# How many layers should one tapered hole pass through?

Each layer added to a three-dimensional memory array gives every vertical hole one more cell. If the hole is etched in one step and its walls lean outward, the added depth also widens its mouth, and the holes must move apart. You will find the layer count at which these two effects balance. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

The model rests on these premises.

1. The stack has $N$ identical layers of vertical pitch $h>0$, so its height is $Nh$. Each hole crosses all of them and holds one cell per layer.
2. The hole is circular, with a straight sidewall. The sidewall angle $\theta$ is measured from the vertical hole axis, with $0<\theta<90^\circ$, and the hole widens towards the top.
3. The bottom diameter $d>0$ is fixed. It does not change when layers are added.
4. Between neighbouring holes there must remain, at every height, a wall of thickness at least $w>0$, measured along the line joining the hole centres.
5. The holes form a square lattice of pitch $p$, the centre-to-centre distance of nearest neighbours. Each hole therefore occupies an area $p^2$ in top view. Area outside this lattice is not counted.

The quantity to maximise is the areal cell density

$$\sigma=\frac{N}{p^2}.$$

The parameters $d$, $w$, $h$ and $\theta$ are held fixed while $N$ varies. At first $N$ is treated as a positive real number; section 7 restores whole layers.

## 2. From the sidewall to the pitch

**Predict:** when the hole rises by a height $z$, does its diameter grow by $z\tan\theta$ or by $2z\tan\theta$?

Take a vertical section through the hole axis. Over a height $z$ the sidewall moves outward by $z\tan\theta$, because $\theta$ is the angle between wall and axis. This happens on both sides of the axis, so the diameter gains twice that amount:

$$\delta(z)=d+2z\tan\theta .$$

Here $z$ is the height above the hole bottom. At the top, $z=Nh$, and

$$\delta_{\text{top}}=d+2Nh\tan\theta .$$

**Predict:** at which height does the wall requirement fix the pitch?

The wall between two neighbours at height $z$ has thickness $p-\delta(z)$. Premise 4 demands

$$p-\delta(z)\ge w\qquad\text{for } 0\le z\le Nh .$$

Since $\delta(z)$ increases with $z$, the wall is thinnest at the top. If the condition holds there, it holds everywhere below. The condition is therefore equivalent to $p\ge \delta_{\text{top}}+w$.

For a given $N$, the density $N/p^2$ falls as $p$ grows, so the best pitch is the smallest permitted one:

$$p=d+w+2Nh\tan\theta .$$

Two abbreviations make the structure visible:

$$a=d+w,\qquad b=2h\tan\theta,\qquad p(N)=a+bN .$$

The length $a$ is the pitch that a hole without taper would need. The length $b$ is the pitch added by each layer. Both are positive.

## 3. The density as a function of layer count

Substituting the pitch gives

$$\sigma(N)=\frac{N}{(a+bN)^2}.$$

**Predict:** what does $\sigma$ do for very small and for very large $N$?

When $bN\ll a$, the denominator approaches $a^2$, so $\sigma\approx N/a^2$: the density rises in proportion to the layer count. When $bN\gg a$, the denominator approaches $b^2N^2$, so $\sigma\approx 1/(b^2N)$: the density falls. It tends to zero at both ends and is positive and continuous between them. Hence it has a maximum at some finite $N>0$.

The taper is essential here. With $\theta=0$ one would have $b=0$ and $\sigma=N/a^2$, which grows without bound and has no optimum.

## 4. Locating the maximum

**Predict:** at the maximum, how large is the taper's share $bN$ of the pitch compared with the fixed share $a$? Choose among half of it, equal to it, and twice it.

Differentiate with the quotient rule, using $dp/dN=b$:

$$\frac{d\sigma}{dN}=\frac{(a+bN)^2-N\cdot 2b(a+bN)}{(a+bN)^4}.$$

Cancel one factor $a+bN$, which is positive:

$$\frac{d\sigma}{dN}=\frac{a+bN-2bN}{(a+bN)^3}=\frac{a-bN}{(a+bN)^3}.$$

The denominator is positive, so the sign is that of $a-bN$. The density rises for $N<a/b$ and falls for $N>a/b$. The maximum is therefore unique and lies at

$$\boxed{N^*=\frac{a}{b}=\frac{d+w}{2h\tan\theta}}$$

At this point $bN^*=a$: the two shares are equal. The pitch follows at once:

$$\boxed{p^*=a+bN^*=2a}$$

It is twice its taper-free value. The maximum density is

$$\boxed{\sigma^*=\frac{N^*}{(2a)^2}=\frac{1}{4ab}=\frac{1}{8(d+w)\,h\tan\theta}}$$

There is a direct way to read the condition. A small increase $\Delta N$ raises the number of cells per hole by the fraction $\Delta N/N$. It raises the area per hole by the fraction $2b\,\Delta N/p$ to first order, where the factor 2 comes from squaring the pitch. Equating the two fractions gives $p=2bN$. Since $p=a+bN$, this again means $a=bN$.

## 5. A second proof without calculus

**Predict:** can the bound $\sigma\le 1/(4ab)$ be obtained from the fact that a square is never negative?

Expand both squares to verify the identity

$$(a+bN)^2=(a-bN)^2+4abN .$$

The first term on the right is at least zero, so $(a+bN)^2\ge 4abN$. Dividing $N$ by each side, with all quantities positive, reverses the inequality:

$$\sigma(N)=\frac{N}{(a+bN)^2}\le\frac{N}{4abN}=\frac{1}{4ab}.$$

Equality requires $(a-bN)^2=0$, that is $N=a/b$. This confirms both the position and the height of the maximum over all $N>0$.

A triangular lattice has its optimum at the same position. With the same nearest-neighbour distance $p$, its area per hole is $\tfrac{\sqrt3}{2}p^2$. The density is then multiplied by the constant $2/\sqrt3$ at every $N$, so $N^*$ and $p^*$ stay the same while $\sigma^*$ gains this factor.

## 6. What a different layer count costs

Measure the layer count in units of its optimum, $x=N/N^*$. Then $N=xa/b$ and $p=a(1+x)$, so

$$\frac{\sigma}{\sigma^*}=4ab\cdot\frac{xa/b}{a^2(1+x)^2}=\frac{4x}{(1+x)^2}.$$

All four parameters have dropped out of this ratio.

**Predict:** which loses more density, a stack with half the optimum layer count or one with twice the optimum?

Replace $x$ by $1/x$ and multiply numerator and denominator by $x^2$:

$$\frac{4/x}{(1+1/x)^2}=\frac{4x}{(x+1)^2}.$$

The value is unchanged, so the two stacks have the same density. At $x=2$ and at $x=\tfrac12$ the ratio is $\tfrac89$. The shorter stack reaches that density with a quarter of the layers of the taller one.

Now ask for the range of $x$ in which the density is at least a chosen fraction $\eta$ of the maximum, with $0<\eta<1$. At the edges of the range,

$$\frac{4x}{(1+x)^2}=\eta .$$

Take the positive square root of both sides and write $y=\sqrt{x}$:

$$2y=\sqrt{\eta}\,(1+y^2)\quad\Longrightarrow\quad \sqrt{\eta}\,y^2-2y+\sqrt{\eta}=0 .$$

The quadratic formula gives $y=(1\pm\sqrt{1-\eta})/\sqrt{\eta}$. Squaring yields

$$x_\pm=\frac{\left(1\pm\sqrt{1-\eta}\right)^2}{\eta},\qquad x_+x_-=1 .$$

Because the density rises up to $x=1$ and falls beyond it, the fraction $\eta$ is reached or exceeded exactly for $x_-\le x\le x_+$.

## 7. Restoring whole layers

A stack contains a whole number of layers, whereas $a/b$ need not be whole.

**Predict:** is it enough to compare the density with $M-1$ and with $M$ layers, for successive whole numbers $M$?

It is, because $\sigma$ has a single peak. Start from the difference

$$\sigma(N+1)-\sigma(N)=\frac{(N+1)(a+bN)^2-N\,(a+bN+b)^2}{(a+bN)^2(a+bN+b)^2}.$$

Expand the numerator by powers of $a$:

- The terms in $a^2$ give $(N+1)-N=1$, hence $a^2$.
- The terms in $ab$ give $2N(N+1)-2N(N+1)=0$.
- The terms in $b^2$ give $(N+1)N^2-N(N+1)^2=-N(N+1)$.

The numerator is therefore $a^2-b^2N(N+1)$. Set $N=M-1$ and divide by $b^2$. Adding the $M$-th layer does not lower the density if and only if

$$M(M-1)\le N^{*2}.$$

The left side increases with $M$ for $M\ge1$. Layers thus pay off up to the largest $M$ that satisfies the inequality, and each later one lowers the density. Completing the square turns the inequality into $(M-\tfrac12)^2\le N^{*2}+\tfrac14$. The best whole number is therefore

$$N_{\text{int}}=\left\lfloor \tfrac12+\sqrt{N^{*2}+\tfrac14}\,\right\rfloor ,$$

where the brackets mean rounding down. If $M(M-1)=N^{*2}$ holds exactly for this $M$, then $M-1$ layers give the same density.

The loss due to rounding follows from section 6:

$$1-\frac{\sigma}{\sigma^*}=1-\frac{4x}{(1+x)^2}=\left(\frac{1-x}{1+x}\right)^2=\left(\frac{N^*-N}{N^*+N}\right)^2 .$$

## 8. Which parameter should be improved?

**Predict:** if the layer pitch $h$ is halved and the layer count is optimised again, what happens to the etch depth?

The optimum depth is

$$H^*=N^*h=\frac{d+w}{2\tan\theta}.$$

It does not contain $h$. Halving $h$ leaves the depth and the pitch unchanged, doubles the number of layers, and doubles $\sigma^*$. Halving $\tan\theta$ also doubles $N^*$ and $\sigma^*$, but it doubles the depth as well.

At a fixed layer count the gains depend on $x$. From $\ln\sigma=\ln N-2\ln(a+bN)$,

$$\frac{\partial\ln\sigma}{\partial\ln a}=-\frac{2a}{a+bN}=-\frac{2}{1+x},\qquad
\frac{\partial\ln\sigma}{\partial\ln b}=-\frac{2bN}{a+bN}=-\frac{2x}{1+x}.$$

For $x<1$ the first has the larger magnitude: a small relative cut in $a$ (bottom diameter plus wall) gains more than the same relative cut in $b$ (taper per layer). For $x>1$ the order is reversed. At the optimum both derivatives equal $-1$, so the two cuts gain equally.

## 9. Numerical illustration

Consider a model array with a sidewall angle of 0.1° and a layer pitch of 50 nm. Its bottom diameter of 80 nm and minimum wall of 40 nm are assumed parameters, so the results below belong to this model.

**Predict:** the pitch at the optimum can be found without using the angle. What is it?

**Step 1: the two lengths.** The taper-free pitch is $a=d+w=$ 120 nm. Each layer adds $b=2h\tan\theta=$ 0.175 nm.

**Step 2: the optimum.** Dividing gives $N^*=a/b=$ 687.5. The pitch is $p^*=2a=$ 240 nm, the top diameter is $p^*-w=$ 200 nm, and the depth is $H^*=$ 34.4 µm.

**Step 3: whole layers.** The rule of section 7 gives $N_{\text{int}}=$ 688.0. Its relative density loss against the continuous maximum is 1.1 × 10⁻⁷.

**Step 4: the density.** The continuous maximum is $\sigma^*=1/(4ab)=$ 1.19 × 10¹² cells per cm².

The peak becomes higher and moves to more layers as the sidewall gets steeper. The curves show $\sigma(N)$ for sidewall angles of 0.05°, 0.1° and 0.2°, with the layer pitch held at 50 nm, the bottom diameter at 80 nm and the minimum wall at 40 nm. The vertical line marks $N^*$ for the model array, and beyond each peak the density falls more gently than it rose.

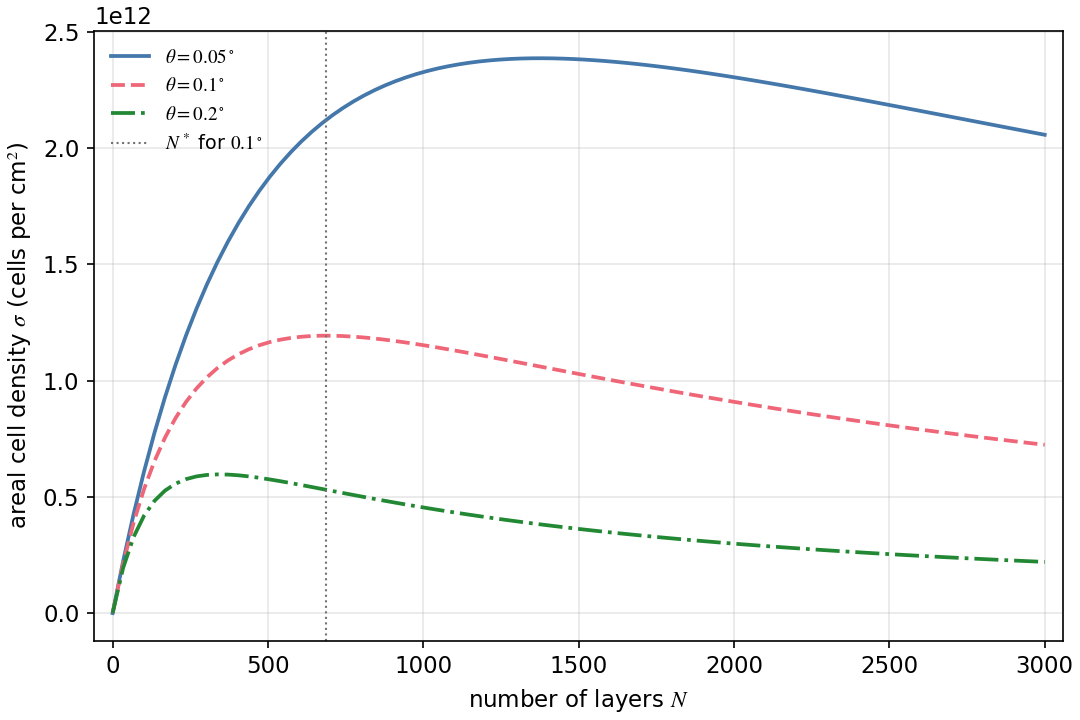

**Step 5: the price of a shorter stack.** Choose the fraction $\eta=$ 0.9. The edges are $x_-=$ 0.519 and $x_+=$ 1.92, which correspond to $N=$ 357 and $N=$ 1323 on the continuous curve. Between these layer counts the model array keeps at least the fraction 0.9 of its greatest density, and the lower edge needs a depth of 17.9 µm.